## Oxygen-pressure exponent of copper ion solubility at an oxidising interface

A silicon dioxide film on copper is held at 1000 K in gas with a residual oxygen pressure $p$. Copper enters the film as ions Cu$^{z+}$ of unknown charge number $z$. Readings of their concentration $c$ are to yield $z$, the free energy of dissolution, and the pressure $p^*$ at which a copper oxide replaces the metal.

### Premises and data

The model system has these premises:

- Gas, film and condensed copper phase are in equilibrium, and oxygen is an ideal gas.
- The ions are dilute, with activities $c/c^\circ$ and $o/c^\circ$, where $o$ is the concentration of dissolved oxide ions O$^{2-}$. Each oxide ion stays one doubly charged species.
- The film is neutral where it is analysed, and it holds no other charges.
- The metal is pure. The oxide that replaces it has the formula Cu$_2$O$_y$, with $y$ a positive integer to be found.

The reference values are $p^\circ=$ 10⁵ Pa and $c^\circ=$ 10²² cm$^{-3}$. The readings below were made up for this exercise and rounded as data are.

| Condensed phase | $p$ (Pa) | $c$ (cm$^{-3}$) |
|---|---|---|
| metal | 1 × 10⁻¹⁰ | 6.21 × 10¹⁶ |
| metal | 1 × 10⁻⁹ | 8.72 × 10¹⁶ |
| metal | 1 × 10⁻⁸ | 1.33 × 10¹⁷ |
| metal | 1 × 10⁻⁷ | 1.98 × 10¹⁷ |
| metal | 1 × 10⁻⁶ | 2.77 × 10¹⁷ |
| oxide | 1 × 10⁻⁴ | 3.91 × 10¹⁷ |
| oxide | 0.001 | 4.08 × 10¹⁷ |
| oxide | 0.01 | 4.01 × 10¹⁷ |

Each concentration has an independent relative standard error $s=$ 3 %. The pressures are taken as free of random error. Errors are carried through to first order.

### The solubility law

Beside the metal, the reaction is

$$\mathrm{Cu}+\frac z4\,\mathrm{O_2}\rightleftharpoons \mathrm{Cu}^{z+}+\frac z2\,\mathrm{O}^{2-}.$$

The products carry no net charge, so the electrostatic potential of the film cancels from the equilibrium condition. With unit activity for the metal,

$$K=\frac{(c/c^\circ)\,(o/c^\circ)^{z/2}}{(p/p^\circ)^{z/4}} .$$

Neutrality requires $zc=2o$. Inserting $o=zc/2$ and solving for $c$ gives

$$\frac{c}{c^\circ}=\left(\frac2z\right)^{z/(z+2)}K^{2/(z+2)}\left(\frac{p}{p^\circ}\right)^{n},\qquad n=\frac{z}{2(z+2)} .$$

Thus $n=1/6$ for $z=1$ and $n=1/4$ for $z=2$.

Above $p^*$ the condensed phase is the oxide, and the reaction becomes

$$\mathrm{Cu_2O}_y+\frac{z-y}{2}\,\mathrm{O_2}\rightleftharpoons 2\,\mathrm{Cu}^{z+}+z\,\mathrm{O}^{2-}.$$

At unit oxide activity $c^2o^z\propto p^{(z-y)/2}$. Neutrality turns this into $c\propto p^{m}$ with

$$m=\frac{z-y}{2(z+2)} .$$

The concentration is therefore independent of pressure if copper has the same charge number in the oxide as in the film, $y=z$.

### Inferring the charge number

Let $u_i=\ln(p_i/p^\circ)$ and $v_i=\ln(c_i/c^\circ)$. A relative error in $c_i$ is an absolute error in $v_i$, so each $v_i$ has standard error $s$. For the five metal readings, with mean $\bar u$, least squares gives

$$n=\frac{\sum_i(u_i-\bar u)v_i}{Q},\qquad Q=\sum_i(u_i-\bar u)^2,\qquad \sigma_n=\frac{s}{\sqrt Q}.$$

The error follows from summing the squared weights $(u_i-\bar u)^2/Q^2$, whose total is $1/Q$. The data yield $n=$ 0.1655 with $\sigma_n=$ 0.0041.

Inverting the exponent and differentiating gives

$$z=\frac{4n}{1-2n},\qquad \sigma_z=\frac{4\,\sigma_n}{(1-2n)^2}=(z+2)^2\sigma_n .$$

Near $z=1$ the error in the exponent is thus multiplied by 9. The result is $z=$ 0.989 with $\sigma_z=$ 0.037, which agrees with $z=1$ within one standard error. The exponent for $z=2$ lies 21 standard errors $\sigma_n$ above the fitted one.

A second test fixes the slope and fits the intercept alone. The sum of squared residuals divided by $s^2$ is 2.6 for $z=1$ and 423 for $z=2$. Its expected value for a correct model is 4, from five readings less one fitted parameter. Under the stated premises the ion is Cu$^+$.

### Inferring the oxide

The three oxide readings are equally spaced in $u$, so their least-squares slope depends on the two end readings:

$$m=\frac{v_8-v_6}{u_8-u_6},\qquad \sigma_m=\frac{\sqrt2\,s}{u_8-u_6}.$$

With $z=1$, $y=1-6m$ and $\sigma_y=6\sigma_m$. The data give $y=$ 0.97 with $\sigma_y=$ 0.06. The integer within one standard error is $y=1$, so the oxide is Cu$_2$O and the concentration beside it is constant.

### Free energy and transition pressure

With $z=y=1$ fixed, two averages hold the remaining information:

$$L=\frac15\sum_{i=1}^{5}\left(v_i-\frac{u_i}{6}\right),\qquad S=\frac13\sum_{i=6}^{8}v_i .$$

Their standard errors are $s/\sqrt5$ and $s/\sqrt3$. The solubility law for $z=1$ reads $L=\frac13\ln2+\frac23\ln K$, hence

$$\ln K=\frac32L-\frac12\ln2,\qquad \Delta G^\circ=-k_BT\ln K,\qquad \sigma_{\Delta G}=\frac{3}{2\sqrt5}\,k_BT\,s .$$

This gives $\Delta G^\circ=$ 0.838 eV per copper ion, with a standard error of 1.7 meV.

At $p^*$ metal and oxide coexist, so both solubility laws hold and $L+\frac16\ln(p^*/p^\circ)=S$. Therefore

$$\ln\frac{p^*}{p^\circ}=6(S-L),\qquad \sigma_{\ln p^*}=6s\sqrt{\frac15+\frac13}.$$

The transition pressure is $p^*=$ 7.9 × 10⁻⁶ Pa, with a relative standard error of 13 %. It lies between the last metal reading and the first oxide reading, as the assignment of phases in the table requires. The factor 6 is the reciprocal of the exponent: a weak pressure dependence makes the crossing point sensitive to errors in concentration.

The plot below shows the readings at 1000 K with the fitted law for $z=y=1$, which rises with slope 1/6 up to $p^*$ and is constant above it. For comparison, a line of slope 1/4, with only its intercept fitted to the metal readings, is continued up to the same constant concentration. It is too steep, passing below the first metal reading and above the last.

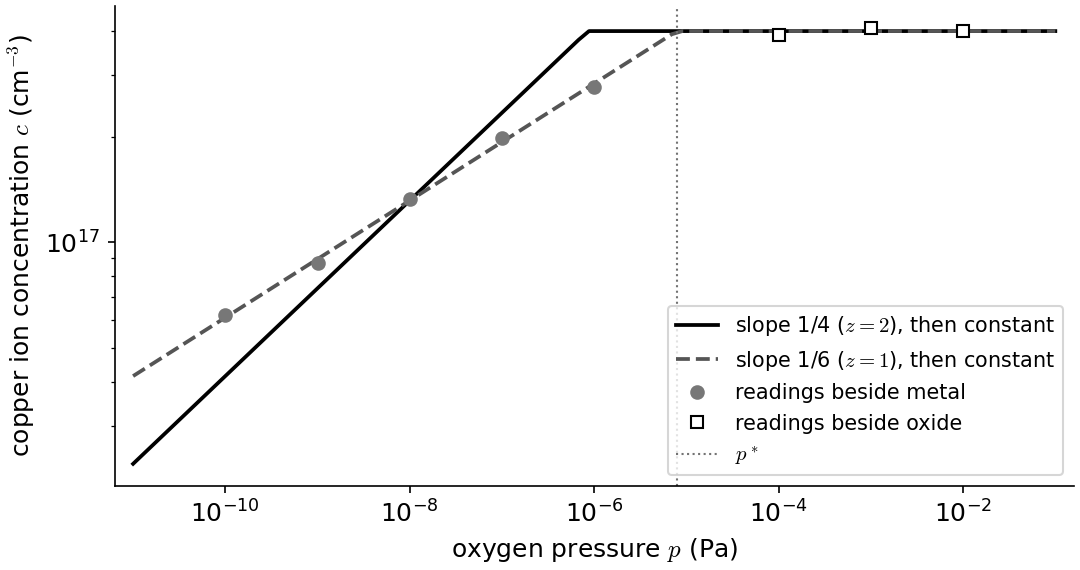

For $4\,\mathrm{Cu}+\mathrm{O_2}\rightleftharpoons2\,\mathrm{Cu_2O}$ the equilibrium constant is $p^\circ/p^*$. The standard free energy per O$_2$ molecule is then

$$\Delta G^\circ_{\mathrm{ox}}=k_BT\ln\frac{p^*}{p^\circ},$$

or -2.00 eV, with a standard error of 11 meV. These energies belong to the made-up data and the model.

### Errors shared by all readings

If every concentration is multiplied by $1+\delta$, then $L$ and $S$ both rise by $\ln(1+\delta)$. The slopes and $p^*$ stay unchanged, while $\Delta G^\circ$ falls by $\frac32k_BT\ln(1+\delta)$. For $\delta=$ 10 % this shift is 12 meV, larger than the random error of $\Delta G^\circ$.

If every pressure is multiplied by $1+\epsilon$, the slopes again stay unchanged. The inferred $p^*$ is multiplied by $1+\epsilon$, and $\ln K$ falls by $\frac14\ln(1+\epsilon)$.

### What the exponent does not decide

The value $z=1$ depends on the premise that O$^{2-}$ remains one species. Suppose instead that each oxide ion opens a bridge Si–O–Si and forms two independent, singly charged centres SiO$^-$ of concentration $b$. With the bridge concentration constant, $c\,b^z\propto p^{z/4}$ and $b=zc$, so

$$n'=\frac{z}{4(z+1)} .$$

This equals $1/6$ for $z=2$. The same fitted slope would then give $z=4n/(1-4n)=$ 1.96 with a standard error of 0.14, consistent with Cu$^{2+}$. In that model $c^2b^{2z}\propto p^{(z-y)/2}$ beside the oxide, and a constant concentration again means $y=z$, now the oxide CuO.

The solubility data thus fix a pair: Cu$^+$ with intact O$^{2-}$ beside Cu$_2$O, or Cu$^{2+}$ with separated SiO$^-$ beside CuO. A measurement of the copper-to-oxygen ratio in the oxide distinguishes these two, since the ratio is 2 in the first case and 1 in the second. The value of $p^*$ is the same for both, because it follows from the crossing of the same two lines.